# Flopping-mode EDSR at the charge degeneracy point

**Problem.** One electron occupies a double quantum dot whose dot centres are a distance $d$ apart. At zero detuning the two orbital states are split by $2t_c$. A uniform longitudinal field gives the Zeeman energy $E_z$, and a micromagnet adds transverse fields $+b$ and $-b$ in the right and left dot. An electric field $E_0\cos\omega t$ acts along the dot axis. Derive the Rabi frequency $f_R$ of the spin at resonance and evaluate it for a Si/SiGe double dot with $2t_c/h=$ 11 GHz and $E_z/h=$ 6 GHz.

## Premises and conventions

1. Each dot contributes one orbital state, $|R\rangle$ at $x=+d/2$ and $|L\rangle$ at $x=-d/2$. The two are orthonormal, and $x$ is diagonal in them. Each has spin states $\uparrow,\downarrow$ along the longitudinal field.
2. The detuning is zero, $t_c>0$, $E_z>0$ and $2t_c\neq E_z$.
3. The elementary charge is $e>0$, so the electron has potential energy $+eE_0x\cos\omega t$. The Zeeman energy is $\tfrac12 g\mu_B\,\mathbf B\cdot\boldsymbol\sigma$ with $g>0$.
4. Define
$$B=\tfrac12 g\mu_B b,\qquad D=\tfrac12 eE_0d .$$
Take $b,E_0>0$, with $B$ and $D$ both small against $|2t_c-E_z|$, and $hf_R$ small against $E_z$.
5. The evolution is coherent. $f_R$ is the frequency of the full population oscillation, so a spin flip takes $1/(2f_R)$.

## Step 1: Hamiltonian in the orbital eigenbasis

With $\tau_z=|R\rangle\langle R|-|L\rangle\langle L|$ and $\tau_x=|R\rangle\langle L|+|L\rangle\langle R|$, the premises give
$$H=-t_c\tau_x+\tfrac12E_z\sigma_z+B\,\tau_z\sigma_x+D\cos(\omega t)\,\tau_z .$$

The orbital eigenstates are
$$|S\rangle=\frac{|R\rangle+|L\rangle}{\sqrt2},\qquad |A\rangle=\frac{|R\rangle-|L\rangle}{\sqrt2},$$
with energies $-t_c$ and $+t_c$. Since $\tau_z|S\rangle=|A\rangle$ and $\tau_z|A\rangle=|S\rangle$, the operator $\tau_z$ becomes a flip between them. Writing $\rho_z=|A\rangle\langle A|-|S\rangle\langle S|$ and $\rho_x=|A\rangle\langle S|+|S\rangle\langle A|$,
$$H=H_0+D\cos(\omega t)\,\rho_x,\qquad H_0=t_c\rho_z+\tfrac12E_z\sigma_z+B\,\rho_x\sigma_x .$$

The drive contains no spin operator. It can flip the spin through the mixing that $B$ produces.

## Step 2: Eigenstates of the static part

The product $P=\rho_z\sigma_z$ commutes with $H_0$, because $\rho_x\sigma_x$ flips both factors. Hence $H_0$ splits into two blocks. In the bases $\{|A{\uparrow}\rangle,|S{\downarrow}\rangle\}$ for $P=+1$ and $\{|A{\downarrow}\rangle,|S{\uparrow}\rangle\}$ for $P=-1$ they are
$$\begin{pmatrix}a_\pm&B\\B&-a_\pm\end{pmatrix},\qquad a_\pm=t_c\pm\tfrac12E_z .$$

Let $\theta_\pm=\arctan(B/a_\pm)$, taken between $-\pi/2$ and $\pi/2$. The states that go over into $|S{\downarrow}\rangle$ and $|S{\uparrow}\rangle$ as $B\to0$ are
$$|0\rangle=\cos\tfrac{\theta_+}2|S{\downarrow}\rangle-\sin\tfrac{\theta_+}2|A{\uparrow}\rangle,\qquad \varepsilon_0=-\frac{a_+}{\cos\theta_+},$$
$$|1\rangle=\cos\tfrac{\theta_-}2|S{\uparrow}\rangle-\sin\tfrac{\theta_-}2|A{\downarrow}\rangle,\qquad \varepsilon_1=-\frac{a_-}{\cos\theta_-}.$$

To verify this, insert $B=a_\pm\tan\theta_\pm$. The lower row of the block acting on $(-\sin\frac\theta2,\cos\frac\theta2)$ gives
$$-a\left(\tan\theta\sin\tfrac\theta2+\cos\tfrac\theta2\right)=-\frac{a}{\cos\theta}\cos\tfrac\theta2,$$
and the upper row gives
$$a\left(-\sin\tfrac\theta2+\tan\theta\cos\tfrac\theta2\right)=\frac{a}{\cos\theta}\sin\tfrac\theta2 .$$
Both are $-a/\cos\theta$ times the corresponding component.

These two states form the qubit. Its splitting is
$$E_q=\varepsilon_1-\varepsilon_0=\frac{a_+}{\cos\theta_+}-\frac{a_-}{\cos\theta_-}.$$
Since $a/\cos\theta=a\sqrt{1+B^2/a^2}=a+B^2/(2a)+\dots$ and $a_+a_-=(4t_c^2-E_z^2)/4$,
$$E_q=E_z-\frac{2B^2E_z}{4t_c^2-E_z^2}+O(B^4).$$

The other two eigenstates are
$$|2\rangle=\cos\tfrac{\theta_-}2|A{\downarrow}\rangle+\sin\tfrac{\theta_-}2|S{\uparrow}\rangle,\qquad |3\rangle=\cos\tfrac{\theta_+}2|A{\uparrow}\rangle+\sin\tfrac{\theta_+}2|S{\downarrow}\rangle,$$
with energies $\varepsilon_2=-\varepsilon_1$ and $\varepsilon_3=-\varepsilon_0$.

## Step 3: Matrix elements of the drive

The operator $\rho_x$ flips the orbital state and keeps the spin, so it reverses $P$. Its diagonal elements in $|0\rangle$ and $|1\rangle$ therefore vanish. For the transition element,
$$\rho_x|0\rangle=\cos\tfrac{\theta_+}2|A{\downarrow}\rangle-\sin\tfrac{\theta_+}2|S{\uparrow}\rangle,$$
$$\langle1|\rho_x|0\rangle=-\sin\tfrac{\theta_-}2\cos\tfrac{\theta_+}2-\cos\tfrac{\theta_-}2\sin\tfrac{\theta_+}2=-\sin\Theta,\qquad \Theta=\frac{\theta_++\theta_-}2 .$$

The same calculation for the upper states gives
$$\langle2|\rho_x|0\rangle=\langle3|\rho_x|1\rangle=\cos\Theta,\qquad \langle3|\rho_x|0\rangle=\langle2|\rho_x|1\rangle=0 .$$

## Step 4: Reduction to two levels

The transitions $0\to2$ and $1\to3$ have the same energy,
$$W=\varepsilon_2-\varepsilon_0=\varepsilon_3-\varepsilon_1=-\varepsilon_0-\varepsilon_1,$$
which tends to $2t_c$ as $B\to0$. Let the drive be near the qubit resonance, $\hbar\omega\approx E_q$. First-order perturbation theory in $D$, starting from $|0\rangle$, gives the amplitude
$$c_2(t)=-\frac{iD\cos\Theta}{\hbar}\int_0^t\cos(\omega t')\,e^{iWt'/\hbar}\,dt',$$
$$|c_2|\le D\left(\frac1{|W-\hbar\omega|}+\frac1{W+\hbar\omega}\right)\le\frac{2D}{|W-\hbar\omega|}.$$
To leading order $W-\hbar\omega=2t_c-E_z$, so this amplitude is small by premise 4. The amplitude of $|3\rangle$ starting from $|1\rangle$ obeys the same bound.

The upper levels also shift the qubit levels in second order. For $k=0$ and $k=1$ alike the shift is
$$\delta_k=-\frac{D^2\cos^2\Theta}{4}\left(\frac1{W-\hbar\omega}+\frac1{W+\hbar\omega}\right),$$
because the matrix elements and the energy gaps are equal. The shifts cancel in the splitting. A second-order path from $|0\rangle$ to $|1\rangle$ through $|2\rangle$ or $|3\rangle$ is absent, because two actions of $\rho_x$ restore $P$ while $|0\rangle$ and $|1\rangle$ differ in $P$. To leading order in $D$ the qubit can therefore be treated as a two-level system.

## Step 5: Resonant rotation

Set $\hbar\omega=E_q$ and $|\psi\rangle=c_0e^{-i\varepsilon_0t/\hbar}|0\rangle+c_1e^{-i\varepsilon_1t/\hbar}|1\rangle$. With $M=D\sin\Theta$, the Schrödinger equation gives
$$i\hbar\dot c_1=-M\cos(\omega t)\,e^{i\omega t}c_0=-\frac M2\left(1+e^{2i\omega t}\right)c_0,$$
and the conjugate factor appears in the equation for $c_0$.

For slowly varying $c_0$, the term in $e^{2i\omega t}$ contributes to $c_1$ an amplitude of at most $|M|/(2\hbar\omega)$, which is small by premise 4. Dropping it leaves
$$i\hbar\dot c_1=-\tfrac12Mc_0,\qquad i\hbar\dot c_0=-\tfrac12Mc_1 .$$
For $c_0(0)=1$ and $c_1(0)=0$ the solution is $c_0=\cos(Mt/2\hbar)$, $c_1=i\sin(Mt/2\hbar)$, hence
$$|c_1|^2=\sin^2\frac{Mt}{2\hbar}=\frac12\left(1-\cos\frac{Mt}{\hbar}\right).$$

The population oscillates at the frequency $|M|/h$, so
$$hf_R=\tfrac12eE_0d\,|\sin\Theta| .$$

## Step 6: Weak transverse field

Premise 4 makes $B/|a_-|$ small. Because $a_+>|a_-|$, it also makes $B/a_+$ small. To first order in $B$,
$$\sin\Theta=\frac B2\left(\frac1{a_+}+\frac1{a_-}\right)=\frac B2\,\frac{2t_c}{a_+a_-}=\frac{4t_cB}{4t_c^2-E_z^2}.$$
Inserting $B=\tfrac12g\mu_Bb$ gives the result

$$\boxed{\,hf_R=\frac{t_c\,eE_0d\,g\mu_Bb}{\left|4t_c^2-E_z^2\right|}\,}$$

For $E_z<2t_c$ the modulus signs can be omitted. The frequency is linear in both the electric amplitude and the transverse field.

## Numerical illustration

The double dot has $2t_c/h=$ 11 GHz and $E_z/h=$ 6 GHz. The remaining parameters are assumed for the model: $g=$ 2, $d=$ 100 nm, $b=$ 10 mT and $E_0=$ 20 V/m.

| Quantity | Value |
|---|---|
| $B/h$ | 0.140 GHz |
| $D/h$ | 0.242 GHz |
| $(2t_c-E_z)/h$ | 5 GHz |

Both $B$ and $D$ are below a tenth of $2t_c-E_z$. The boxed formula gives
$$f_R=\frac{(t_c/h)\,(eE_0d/h)\,(g\mu_Bb/h)}{(2t_c/h)^2-(E_z/h)^2}=8.76\ \text{MHz}.$$
This is less than a hundredth of $E_z/h$, as premise 4 requires. A spin flip takes $1/(2f_R)=$ 57.1 ns. The drive has to be tuned to $E_q/h$, which lies 2.76 MHz below $E_z/h$.

The Rabi frequency $f_R$ from the boxed formula is plotted against the orbital splitting $2t_c/h$ for three Zeeman energies, with $g=$ 2, $d=$ 100 nm, $b=$ 10 mT and $E_0=$ 20 V/m held fixed. It falls as the orbital splitting grows, and at a given splitting it is larger for the larger Zeeman energy. The curves separate most clearly on the left, where $2t_c$ comes closer to $E_z$ and the denominator $4t_c^2-E_z^2$ becomes small.

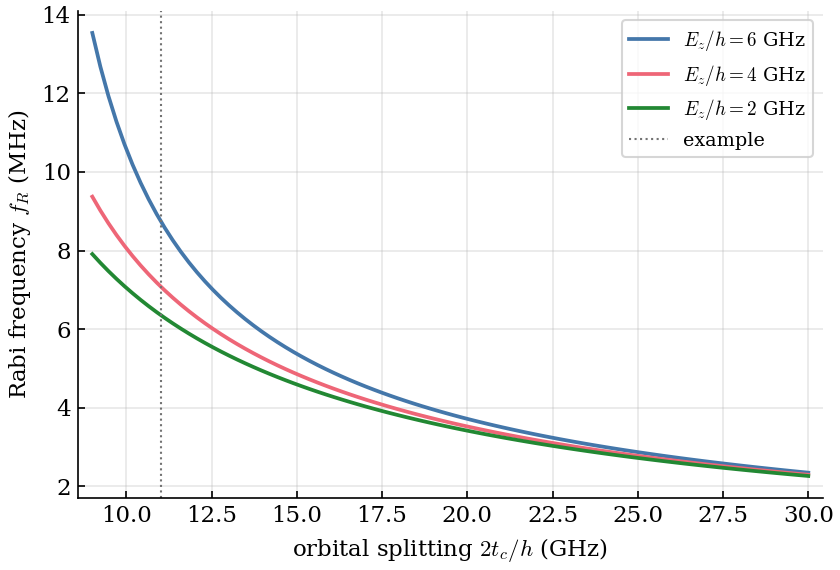

**Check with all four levels.** Write $|\psi\rangle=e^{-iqt/\hbar}\sum_n e^{in\omega t}|\phi_n\rangle$. The full Schrödinger equation then becomes the eigenvalue problem
$$q|\phi_n\rangle=(H_0+n\hbar\omega)|\phi_n\rangle+\tfrac12D\rho_x\left(|\phi_{n-1}\rangle+|\phi_{n+1}\rangle\right).$$
At $\hbar\omega=E_q$ the levels $|0\rangle$ with $n=1$ and $|1\rangle$ with $n=0$ coincide for $D=0$. The drive splits them, and the splitting divided by $h$ is the Rabi frequency. Diagonalisation with $n=-3,\dots,3$ gives 8.74 MHz, which agrees with the boxed formula within one per cent.